# Silicide-free window of tungsten in SiF₄–H₂–HF at 700 K

## Result

A gas containing SiF₄, H₂ and HF imposes a silicon activity on a solid surface through

$$\mathrm{SiF_4(g)+2H_2(g)=Si(s)+4HF(g)},\qquad a_{\mathrm{Si}}=K\,\frac{p_{\mathrm{SiF_4}}\,p_{\mathrm{H_2}}^2\,p^\circ}{p_{\mathrm{HF}}^4}.$$

A metal M in this gas is stable against all its silicides if and only if

$$a_{\mathrm{Si}}<\exp\!\left[\frac{\Delta_fG^\circ(\mathrm{M}_a\mathrm{Si}_b)}{bRT}\right],$$

where $\mathrm{M}_a\mathrm{Si}_b$ is the most metal-rich of the stable silicides, the one that coexists with M. For tungsten in the model below this silicide is W₅Si₃, and the limit is $a_{\mathrm{Si}}=$ 1.86 × 10⁻⁴. Testing against WSi₂ instead gives 0.00104, which is too high by a factor of 5.57.

## Conventions and model

The gas is ideal, and its partial pressures are those at the surface. The standard pressure is $p^\circ=$ 100000 Pa. Activities of silicon and tungsten refer to the pure solids. Tungsten is pure, so $a_{\mathrm W}=1$, and the silicides are stoichiometric. Formation energies are counted from solid W and solid Si, per mole of formula units. The question concerns silicide formation; tungsten fluorides are left out of the model.

The model system has two silicides, W₅Si₃ and WSi₂. Its three Gibbs energies at 700 K are assumed parameters:

| Reaction | Symbol | Assumed value, kJ/mol |
|---|---|---|
| SiF₄ + 2H₂ = Si + 4HF | $\Delta G_g$ | 400 |
| 5W + 3Si = W₅Si₃ | $G_{53}$ | −150 |
| W + 2Si = WSi₂ | $G_{12}$ | −80 |

The gas to be judged has $p_{\mathrm{SiF_4}}=$ 1000 Pa, $p_{\mathrm{H_2}}=$ 100000 Pa and $p_{\mathrm{HF}}=$ 0.0075 Pa. All numerical results are those of this model.

## Wrong attempt

**This attempt is wrong. Its conclusion must not be used.**

> **Line 1.** With $K=\exp(-\Delta G_g/RT)=$ 1.42 × 10⁻³⁰, the gas imposes $a_{\mathrm{Si}}=$ 4.49 × 10⁻⁴.
>
> **Line 2.** WSi₂ is the silicide with the most silicon, so it is the one a silicon-bearing gas will form. Tungsten is therefore free of silicide as long as WSi₂ cannot form from it.
>
> **Line 3.** The reaction W + 2Si = WSi₂ is at equilibrium when $G_{12}-2RT\ln a_{\mathrm{Si}}=0$. The limit is
>
> $$a_d=\exp\!\left[\frac{G_{12}}{2RT}\right],$$
>
> which is 0.00104.
>
> **Line 4.** The imposed activity lies below this limit. Tungsten stays free of silicide, and the HF pressure could even fall to 0.00608 Pa before a silicide appeared.

## Symptom

At the limit $a_d$ the attempt has tungsten and WSi₂ in equilibrium with each other. Two solids in stable equilibrium cannot lower their Gibbs energy by reacting together. Yet the model's own data give, for

$$\mathrm{7W+3WSi_2=2W_5Si_3},\qquad \Delta G_c=2G_{53}-3G_{12},$$

the value $\Delta G_c=$ −60 kJ/mol. It is negative, so W and WSi₂ together are unstable with respect to W₅Si₃. The supposed boundary is not an equilibrium between stable phases.

The gas shows the same contradiction. At $a_{\mathrm{Si}}=a_d$, formation of W₅Si₃ from tungsten has the reaction energy

$$G_{53}-3RT\ln a_d=G_{53}-\tfrac32G_{12}=\tfrac12\Delta G_c.$$

Loss of silicon from the disilicide, 5WSi₂ = W₅Si₃ + 7Si, has

$$G_{53}-5G_{12}+7RT\ln a_d=G_{53}-\tfrac32G_{12}=\tfrac12\Delta G_c.$$

Both equal −30 kJ/mol per mole of W₅Si₃ formed. At the attempt's limit, both of its solids are unstable with respect to the silicide it left out.

## Faulty line

The fault is in **line 2**. That WSi₂ cannot form from tungsten does not imply that no silicide can form. Line 1 is correct, and line 3 correctly calculates the equilibrium between W and WSi₂, but that equilibrium is metastable. Line 4 inherits the fault.

The silicide to test is the stable one next to the metal in composition. The proof follows in step 3 below.

## Mended derivation

**Step 1: silicon activity of the gas.** Silicon at activity $a_{\mathrm{Si}}$ is in equilibrium with the gas when

$$\Delta G_g+RT\ln\frac{a_{\mathrm{Si}}\,(p_{\mathrm{HF}}/p^\circ)^4}{(p_{\mathrm{SiF_4}}/p^\circ)(p_{\mathrm{H_2}}/p^\circ)^2}=0.$$

Solving for $a_{\mathrm{Si}}$ with $K=\exp(-\Delta G_g/RT)$ gives the expression in the result. One factor $p^\circ$ remains because four moles of gas form from three. No solid silicon need be present: $a_{\mathrm{Si}}$ expresses the chemical potential at which the gas supplies silicon.

**Step 2: limit for one silicide.** For $a\,\mathrm{M}+b\,\mathrm{Si}=\mathrm{M}_a\mathrm{Si}_b$ with pure M and silicon at the activity set by the gas,

$$\Delta G=\Delta_fG^\circ-bRT\ln a_{\mathrm{Si}}.$$

The metal resists this silicide when $\Delta G>0$, hence when $\ln a_{\mathrm{Si}}<\Delta_fG^\circ/(bRT)$. The silicide with the lowest $\Delta_fG^\circ/b$ sets the lowest limit, and this limit decides.

**Step 3: which silicide sets the lowest limit.** Let silicide 1, $\mathrm{M}_{a_1}\mathrm{Si}_{b_1}$, be the most metal-rich stable one, and let silicide 2, $\mathrm{M}_{a_2}\mathrm{Si}_{b_2}$, be any silicide richer in silicon. Then $b_1/a_1<b_2/a_2$, so $a_1b_2-a_2b_1>0$. Silicide 1 could decompose by

$$b_2\,\mathrm{M}_{a_1}\mathrm{Si}_{b_1}=b_1\,\mathrm{M}_{a_2}\mathrm{Si}_{b_2}+(a_1b_2-a_2b_1)\,\mathrm{M}.$$

Because silicide 1 is stable, this reaction has a positive Gibbs energy. With $G_1$ and $G_2$ for the two formation energies,

$$b_1G_2-b_2G_1>0\quad\Longrightarrow\quad\frac{G_2}{b_2}>\frac{G_1}{b_1}.$$

If silicide 2 is instead more metal-rich than silicide 1, it is unstable with respect to M and silicide 1, the stable phases on either side of it. Its decomposition

$$b_1\,\mathrm{M}_{a_2}\mathrm{Si}_{b_2}=b_2\,\mathrm{M}_{a_1}\mathrm{Si}_{b_1}+(a_2b_1-a_1b_2)\,\mathrm{M}$$

then has a negative Gibbs energy, $b_2G_1-b_1G_2<0$, which again gives $G_2/b_2>G_1/b_1$.

Silicide 1 therefore has the lowest limit. A gas that passes its test passes the tests for all the others, and in a gas that exceeds its limit the metal is unstable to silicide formation. This proves the criterion.

**Step 4: tungsten.** Since $\Delta G_c<0$, W₅Si₃ is stable against W and WSi₂, and it is the more metal-rich of the two silicides. The limit is

$$a_m=\exp\!\left[\frac{G_{53}}{3RT}\right],$$

which is 1.86 × 10⁻⁴. The second boundary, between W₅Si₃ and WSi₂, follows from W₅Si₃ + 7Si = 5WSi₂:

$$a_s=\exp\!\left[\frac{5G_{12}-G_{53}}{7RT}\right],$$

which is 0.00216. The sequence of stable solids is therefore:

| Silicon activity of the gas | Stable tungsten phase |
|---|---|
| below 1.86 × 10⁻⁴ | W |
| from 1.86 × 10⁻⁴ to 0.00216 | W₅Si₃ |
| above 0.00216 | WSi₂ |

**Step 5: verdict on the gas.** The imposed activity, 4.49 × 10⁻⁴, lies in the middle range. Formation of W₅Si₃ from tungsten has $\Delta G=$ −15.4 kJ/mol, whereas formation of WSi₂ from tungsten has $\Delta G=$ 9.74 kJ/mol. The attempt saw the second, positive value and missed the first, negative one. **In this gas W₅Si₃, not tungsten, is the stable phase.**

The lowest line passes from W to W₅Si₃ to WSi₂ as the silicon activity rises, and where the WSi₂ line crosses that of W, the W₅Si₃ line already lies below both. Plotted is the Gibbs energy of forming each silicide from tungsten and silicon at activity $a_{\mathrm{Si}}$, per mole of W, at 700 K. The vertical line marks the activity imposed by the stated gas.

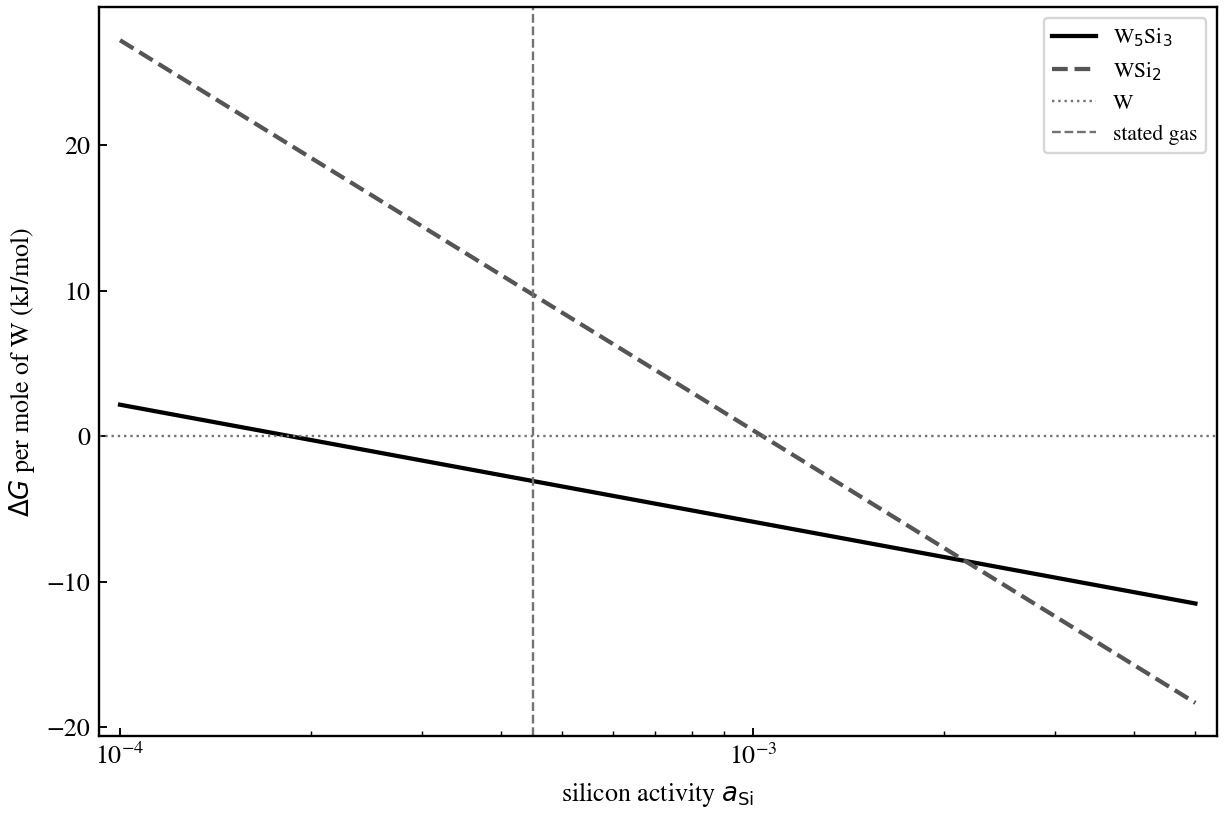

**Step 6: the window in terms of HF.** Setting $a_{\mathrm{Si}}<a_m$ and solving for the HF pressure gives

$$p_{\mathrm{HF}}>\left(p_{\mathrm{SiF_4}}\,p_{\mathrm{H_2}}^2\,p^\circ\right)^{1/4}\exp\!\left[-\frac{\Delta G_g+G_{53}/3}{4RT}\right].$$

At the stated pressures of SiF₄ and H₂ the floor is 0.00935 Pa. The same floor follows from the overall reaction

$$\mathrm{5W+3SiF_4+6H_2=W_5Si_3+12HF},$$

whose standard Gibbs energy is $3\Delta G_g+G_{53}$.

Dilution with argon at constant total pressure multiplies all three partial pressures by the same factor $f<1$. The activity then becomes $a_{\mathrm{Si}}/f$, so dilution moves the gas towards silicide formation even though it lowers the SiF₄ pressure.

## Size of the error

The ratio of the wrong limit to the right one is

$$\frac{a_d}{a_m}=\exp\!\left[\frac{1}{RT}\left(\frac{G_{12}}{2}-\frac{G_{53}}{3}\right)\right]=\exp\!\left[-\frac{\Delta G_c}{6RT}\right].$$

It equals 5.57. The reaction energy that revealed the fault thus also fixes its size. The ratio contains neither $\Delta G_g$ nor the gas pressures, so it is the same for every gas composition at this temperature.

The error carries over to each partial pressure according to its exponent in $a_{\mathrm{Si}}$. In the table, each pressure limit holds with the other two pressures at their stated values.

| Limit for bare tungsten | Wrong, from WSi₂ | Right, from W₅Si₃ | Wrong/right |
|---|---|---|---|
| highest $a_{\mathrm{Si}}$ | 0.00104 | 1.86 × 10⁻⁴ | 5.57 |
| highest $p_{\mathrm{SiF_4}}$, Pa | 2310 | 414 | 5.57 |
| highest $p_{\mathrm{H_2}}$, kPa | 152 | 64.3 | 2.36 |
| lowest $p_{\mathrm{HF}}$, Pa | 0.00608 | 0.00935 | 0.651 |

All four errors point the same way: the wrong test admits gases in which tungsten is unstable to silicide formation. With SiF₄ and H₂ as stated, it misjudges every HF pressure between 0.00608 Pa and 0.00935 Pa. The stated 0.0075 Pa lies in this interval. For tungsten to be stable against silicide formation at the stated SiF₄ and H₂ pressures, the HF pressure must be raised by a factor greater than 1.25.